## Scale length of a double gate with an interlayer and a high-permittivity film

A double-gate channel responds to its source and drain through modes that fall off exponentially along the channel. The scale length is the largest decay length among them. It is derived here for a gate dielectric made of two films.

### Geometry, premises and conventions

The coordinate $x$ runs from source to drain, $0<x<L$, and $y$ runs across the sheet, with $y=0$ at its centre. The structure is uniform along the third direction, so the side faces of a sheet are left out. On each side of the centre lie

- the semiconductor, $|y|<t_s/2$, with relative permittivity $\varepsilon_s$;
- the interlayer, of thickness $t_1$ and relative permittivity $\varepsilon_1$;
- the outer film, of thickness $t_2$ and relative permittivity $\varepsilon_2$;
- a gate, at $|y|=y_g=t_s/2+t_1+t_2$.

The premises are:

1. The permittivities are positive scalars, constant within each layer. Together they form an even function $\varepsilon(y)$.
2. The gates are equipotentials over the whole length $0<x<L$.
3. All charge, in the layers and at their interfaces, depends on $y$ alone and does not respond to the potential. This describes a channel below threshold whose mobile charge is left out.
4. The potential is prescribed on the planes $x=0$ and $x=L$ from gate to gate.

Let $\psi_L(y)$ be the solution of Poisson's equation with the given charge and gate potentials and no dependence on $x$. Write the full potential as $\psi(x,y)=\psi_L(y)+u(x,y)$. Both $\psi$ and $\psi_L$ have the same charge and the same gate potentials, so these cancel in the difference:

$$
\varepsilon\,\frac{\partial^2u}{\partial x^2}+\frac{\partial}{\partial y}\left(\varepsilon\,\frac{\partial u}{\partial y}\right)=0,\qquad u(x,\pm y_g)=0 .
$$

At each interface $u$ and $\varepsilon\,\partial u/\partial y$ are continuous. Interface charge does not enter the second condition, because $\psi_L$ already carries it.

### Separation into modes

Insert $u=X(x)Y(y)$ and divide by $\varepsilon XY$. One term depends on $x$ alone and the other on $y$ alone, so each is constant:

$$
X''=\kappa X,\qquad (\varepsilon Y')'=-\kappa\,\varepsilon Y,\qquad Y(\pm y_g)=0 .
$$

The equation for $Y$ is a regular Sturm–Liouville problem with positive, piecewise constant coefficients. Its eigenvalues $\kappa$ are therefore real, and its eigenfunctions are complete in the mean-square sense with weight $\varepsilon$. Multiplication by $Y$ and integration by parts give

$$
\int_{-y_g}^{y_g}\varepsilon\,Y'^2\,dy=\kappa\int_{-y_g}^{y_g}\varepsilon\,Y^2\,dy .
$$

The boundary terms vanish at the gates, and those at the interfaces cancel by continuity. The left side is positive, since a constant $Y$ that vanishes at the gates is zero. Hence $\kappa>0$, and one may set

$$
\kappa=k^2,\qquad \lambda=\frac1k>0 .
$$

With this convention $X$ is a combination of $e^{x/\lambda}$ and $e^{-x/\lambda}$, so $\lambda$ is the distance over which a decaying mode falls by a factor $e$.

Two solutions with the same $k$ that vanish at the upper gate are proportional, because they differ there by their slope alone. Since $\varepsilon$ is even, $Y(-y)$ is a mode with the same $k$ as $Y(y)$. It follows that $Y(-y)=\pm Y(y)$, and each mode is even or odd.

### Passage through one layer

Introduce the scaled flux

$$
W=-\frac{\varepsilon}{k}\,Y' .
$$

Both $Y$ and $W$ are continuous at the interfaces. Within a layer of permittivity $\varepsilon_j$ they obey

$$
Y'=-\frac{k}{\varepsilon_j}W,\qquad W'=k\,\varepsilon_j\,Y .
$$

The solution at a distance $z$ into the layer, with $Y_0$ and $W_0$ at its inner face, is

$$
\begin{pmatrix}Y\\W\end{pmatrix}
=\begin{pmatrix}\cos kz&-\varepsilon_j^{-1}\sin kz\\ \varepsilon_j\sin kz&\cos kz\end{pmatrix}
\begin{pmatrix}Y_0\\W_0\end{pmatrix}.
$$

Differentiation reproduces the two equations, and $z=0$ reproduces the initial values.

### The condition for even modes

Use the abbreviations

$$
a=\frac{kt_s}{2},\qquad b=kt_1,\qquad c=kt_2 .
$$

An even mode is proportional to $\cos ky$ in the semiconductor. With unit amplitude, its values at the surface $y=t_s/2$ are $Y=\cos a$ and $W=\varepsilon_s\sin a$. At the outer face of the interlayer they become

$$
Y_{12}=\cos a\cos b-\frac{\varepsilon_s}{\varepsilon_1}\sin a\sin b,\qquad
W_{12}=\varepsilon_1\cos a\sin b+\varepsilon_s\sin a\cos b .
$$

Passage through the outer film gives $Y=Y_{12}\cos c-\varepsilon_2^{-1}W_{12}\sin c$ at the gate, and this must vanish. Multiplied by $\varepsilon_1\varepsilon_2$, the condition reads $D(k)=0$ with

$$
\begin{aligned}
D(k)={}&\varepsilon_1\cos a\,(\varepsilon_2\cos b\cos c-\varepsilon_1\sin b\sin c)\\
&-\varepsilon_s\sin a\,(\varepsilon_1\cos b\sin c+\varepsilon_2\sin b\cos c).
\end{aligned}
$$

This form has no poles and contains every even mode.

Now let none of the three cosines vanish. Division by $\cos a\cos b\cos c$, with $T_1=\tan(t_1/\lambda)$ and $T_2=\tan(t_2/\lambda)$, gives

$$
\varepsilon_s\tan\frac{t_s}{2\lambda}\,(\varepsilon_1T_2+\varepsilon_2T_1)=\varepsilon_1(\varepsilon_2-\varepsilon_1T_1T_2).
$$

The bracket on the left is nonzero at a root. If it were zero, then $T_2=-\varepsilon_2T_1/\varepsilon_1$, and the right side would be $\varepsilon_1\varepsilon_2(1+T_1^2)>0$, a contradiction. Division by the bracket is thus allowed:

$$
\boxed{\;\varepsilon_s\tan\frac{t_s}{2\lambda}
=\frac{\varepsilon_1\,(\varepsilon_2-\varepsilon_1T_1T_2)}{\varepsilon_1T_2+\varepsilon_2T_1}\;}
$$

Two special cases follow from $D(k)$:

- For $\varepsilon_2=\varepsilon_1$ the addition theorems combine the films into one of thickness $t_1+t_2$, and $\varepsilon_s\tan(t_s/2\lambda)=\varepsilon_1\cot[(t_1+t_2)/\lambda]$.
- For $\varepsilon_s=\varepsilon_1=\varepsilon_2$ one has $D\propto\cos(a+b+c)$. The largest decay length is then $\lambda=(t_s+2t_1+2t_2)/\pi$, the distance between the gates divided by $\pi$.

### Which root is the scale length

The boxed equation has many roots. The one wanted has the smallest $k$, and it can be bracketed. Let

$$
K=\min\left(\frac{\pi}{t_s},\frac{\pi}{2t_1},\frac{\pi}{2t_2}\right).
$$

For $0<k<K$ the angles $a$, $b$ and $c$ lie between $0$ and $\pi/2$, so all three tangents are positive and increase with $k$. Write the right side of the boxed equation as

$$
q=\frac{\varepsilon_1(A-\varepsilon_1T_1)}{\varepsilon_1+AT_1},\qquad A=\frac{\varepsilon_2}{T_2}.
$$

Its derivatives are

$$
\frac{\partial q}{\partial A}=\frac{\varepsilon_1^2(1+T_1^2)}{(\varepsilon_1+AT_1)^2}>0,\qquad
\frac{\partial q}{\partial T_1}=-\frac{\varepsilon_1(\varepsilon_1^2+A^2)}{(\varepsilon_1+AT_1)^2}<0 .
$$

As $k$ grows, $A$ falls and $T_1$ rises, so $q$ decreases strictly. The difference $q-\varepsilon_s\tan a$ therefore also decreases strictly and has at most one zero in $(0,K)$.

It does have one. For $k\to0$, $q\to+\infty$ and $\tan a\to0$, so the difference is positive. Near $K$ there are two cases:

- If $a\to\pi/2$, then $\tan a\to\infty$ while $q$ is bounded above, and the difference is negative.
- Otherwise $b$ or $c$ tends to $\pi/2$. Then $T_1\to\infty$ or $A\to0$, so $A-\varepsilon_1T_1$ becomes negative. Thus $q<0<\varepsilon_s\tan a$, and the difference is again negative.

There is exactly one even root $k_1$ in $(0,K)$. It is the smallest even root, and $\lambda_1=1/k_1$ satisfies

$$
\lambda_1>\max\left(\frac{t_s}{\pi},\frac{2t_1}{\pi},\frac{2t_2}{\pi}\right).
$$

No odd mode decays more slowly. For $0<k<K$ the gate condition fixes the ratio $W/Y=q$ at the semiconductor surface for either parity: it requires $W/Y=A$ at the inner face of the outer film, and solving the interlayer relation for the ratio at its inner face gives $q$. An odd mode, proportional to $\sin ky$, has $W/Y=-\varepsilon_s\cot a<0$ there. But for $0<k\le k_1$ one has $q\ge q(k_1)=\varepsilon_s\tan a(k_1)>0$. An odd mode with $k\le k_1$ is thus excluded, and $\lambda_1$ is the scale length of the whole structure.

### Influence of the drain

Number the modes by falling decay length. Integration by parts for two modes gives $(k_m^2-k_n^2)\int\varepsilon Y_mY_n\,dy=0$, so modes with different $k$ are orthogonal with weight $\varepsilon$. Let a drain voltage change $\delta V$ alter $u$ on the plane $x=L$ by $\delta V\,g(y)$, with $g$ square-integrable, and leave $u$ on the plane $x=0$ unchanged. The resulting change in the channel is

$$
\delta u(x,y)=\delta V\sum_n g_nY_n(y)\,\frac{\sinh(x/\lambda_n)}{\sinh(L/\lambda_n)},\qquad
g_n=\frac{\int\varepsilon\,g\,Y_n\,dy}{\int\varepsilon\,Y_n^2\,dy}.
$$

Each term solves the equation for $u$, vanishes at $x=0$ and at the gates, and has the required coefficient at $x=L$. At mid-channel, $\sinh 2\theta=2\sinh\theta\cosh\theta$ reduces the longitudinal factor to

$$
f_n=\frac{1}{2\cosh(L/2\lambda_n)} .
$$

This factor increases with $\lambda_n$, so it is largest for the first mode. For $n>1$ the ratio $f_n/f_1$ tends to zero as $L/\lambda_1\to\infty$ at fixed cross-section. A larger scale length thus means a larger mid-channel factor of the leading mode.

### Equal capacitance does not mean equal scale length

The two films in series have the capacitance per area $\varepsilon_0\varepsilon_1/t_{\rm eq}$, with the vacuum permittivity $\varepsilon_0$ and

$$
t_{\rm eq}=t_1+\frac{\varepsilon_1}{\varepsilon_2}\,t_2 .
$$

Replace the outer film by a thicker one of higher permittivity, keeping $s=t_2/\varepsilon_2$ fixed. The capacitance is unchanged. With $\xi=kt_2$,

$$
A=\frac{\varepsilon_2}{\tan kt_2}=\frac{1}{ks}\,\xi\cot\xi,\qquad
\frac{d}{d\xi}(\xi\cot\xi)=\frac{\sin2\xi-2\xi}{2\sin^2\xi}<0 .
$$

At fixed $k$ the thicker film has the smaller $A$, and therefore the smaller $q$. Let $K'$ and $k_1'$ belong to the thicker film and $k_1$ to the thinner one.

- If $k_1<K'$, the new difference $q'-\varepsilon_s\tan a$ is negative at $k_1$. Since it decreases with $k$, its zero lies below $k_1$.
- If $k_1\ge K'$, then $k_1'<K'\le k_1$.

In both cases $k_1'<k_1$, so the scale length has grown. Taking a film with permittivity $\varepsilon_1$ as the thinner one shows that, for $\varepsilon_2>\varepsilon_1$, the stack has a larger $\lambda_1$ than a single film of permittivity $\varepsilon_1$ and thickness $t_{\rm eq}$. The scale length $\lambda_{\rm eq}$ of that single film is the largest solution of

$$
\varepsilon_s\tan\frac{t_s}{2\lambda_{\rm eq}}=\varepsilon_1\cot\frac{t_{\rm eq}}{\lambda_{\rm eq}} .
$$

### Numerical illustration: a silicon nanosheet

Consider a wide silicon nanosheet of thickness $t_s=$ 5 nm and channel length $L=$ 15 nm. On both faces it carries 0.7 nm of SiO$_2$ under 1.7 nm of HfO$_2$. The sheet is given the static permittivity of bulk silicon, $\varepsilon_s=$ 11.7 (compiled value at 300 K, Ioffe Institute). The film permittivities are assumed model parameters, $\varepsilon_1=$ 3.9 and $\varepsilon_2=$ 20, so the results below belong to this model.

Here $t_s$ exceeds both $2t_1$ and $2t_2$, so $K=\pi/t_s$ and the root is sought for $0<t_s/2\lambda<\pi/2$. It lies at $t_s/2\lambda_1=$ 0.7732, which gives

$$
\lambda_1=\text{3.233 nm}.
$$

At this root $T_1=$ 0.2199 and $T_2=$ 0.5802. The left side of the boxed equation is 11.42, and the right side is 11.42.

The single film of equal capacitance has $t_{\rm eq}=$ 1.032 nm. The two structures compare as follows.

| Gate dielectric | Scale length (nm) | Mid-channel factor of the leading mode |
|---|---:|---:|
| Two-film stack | 3.233 | 0.09738 |
| Single film of equal capacitance | 3.192 | 0.09457 |

At equal gate capacitance, the physical thickness of the outer film raises the scale length by 1.3 % and the mid-channel factor by 3.0 %.

The scale length of the stack starts at that of the single film and rises above it, slowly at first and then faster, as the outer film gains permittivity and thickness together. The curve shows $\lambda_1$ against $\varepsilon_2$ at fixed $t_2/\varepsilon_2=$ 0.0850 nm, so the gate capacitance is the same everywhere. The sheet and the interlayer keep their thicknesses of 5 nm and 0.7 nm and their permittivities $\varepsilon_s=$ 11.7 and $\varepsilon_1=$ 3.9.

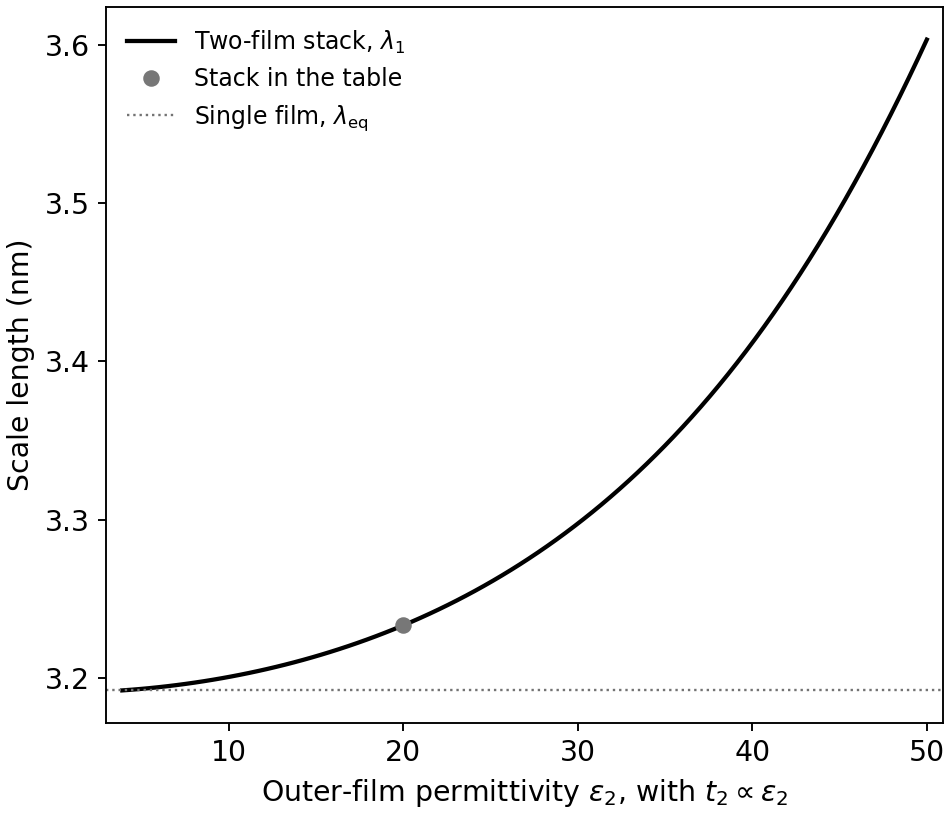

